# Effective polarization of an uncharacterized tip from its constant-current profile

We determined the effective polarization $P_T\cos\theta$ of tip X from its profile along an atomic row of a checkerboard antiferromagnet. Here $P_T$ is the tip polarization and $\theta$ the angle between the tip and sample spin axes. Up and down atoms are chemically identical, so their height difference is purely magnetic and linear in $P_T\cos\theta$. The blue curve calibrates it: up minus down is 2.4 pm at 0.2, or 12 pm per unit of $P_T\cos\theta$. Dividing the same difference, read from the dashed curve, by 12 pm gives $P_T\cos\theta\approx-0.1$.

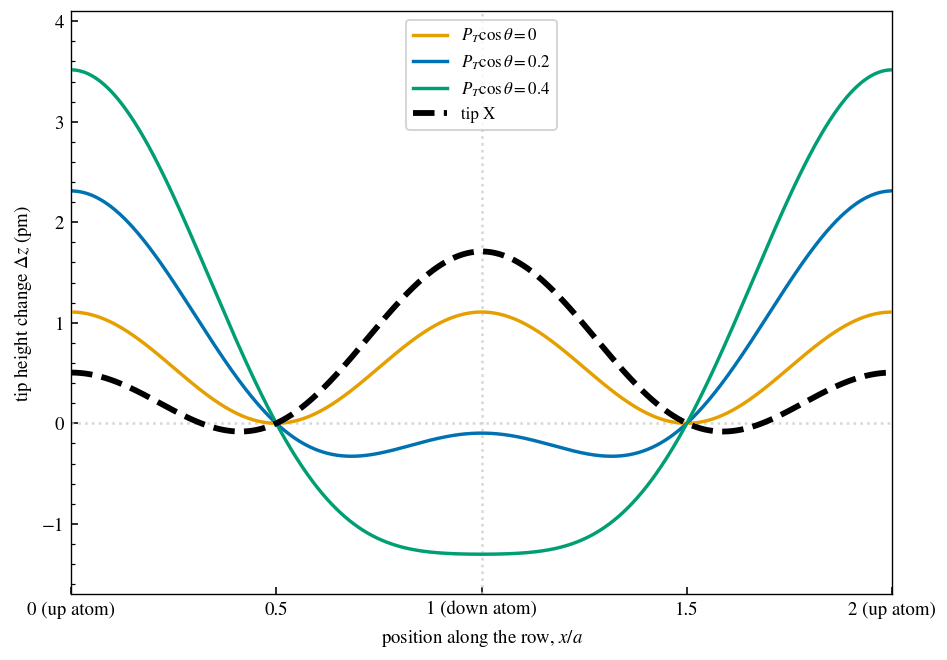

**Figure 1.** Calculated constant-current profiles through the atoms of a model antiferromagnetic surface (lattice spacing $a$ = 423 pm), for three known values of $P_T\cos\theta$ and for tip X. The model represents no particular material. The s-wave tip has its apex centre 529 pm above the surface; the height response is linearized, and only the shortest charge and magnetization modulations are kept.

The lateral shape gives a second estimate that needs no height calibration. All curves pass through zero at $x/a=0.5$, but the dashed curve has a further zero at $x_0$, between that point and the up atom at the origin. There the charge and magnetic contributions cancel, which requires

$$P_T\cos\theta=-\frac{n_G}{m_Q}\cos\frac{\pi x_0}{a},$$

where $n_G$ and $m_Q$ are the Fourier amplitudes of the charge and magnetization at the apex. With the calculated $m_Q/n_G=5.44$ and $x_0/a\approx0.32$, this yields $-0.10$, in agreement with the height analysis.

The sign relies on knowing which sublattice is up: exchanging the labels reverses it. The profile fixes only the product, so a 10% polarized tip aligned antiparallel and a 40% polarized tip at $\theta\approx104^\circ$ would trace the same dashed curve.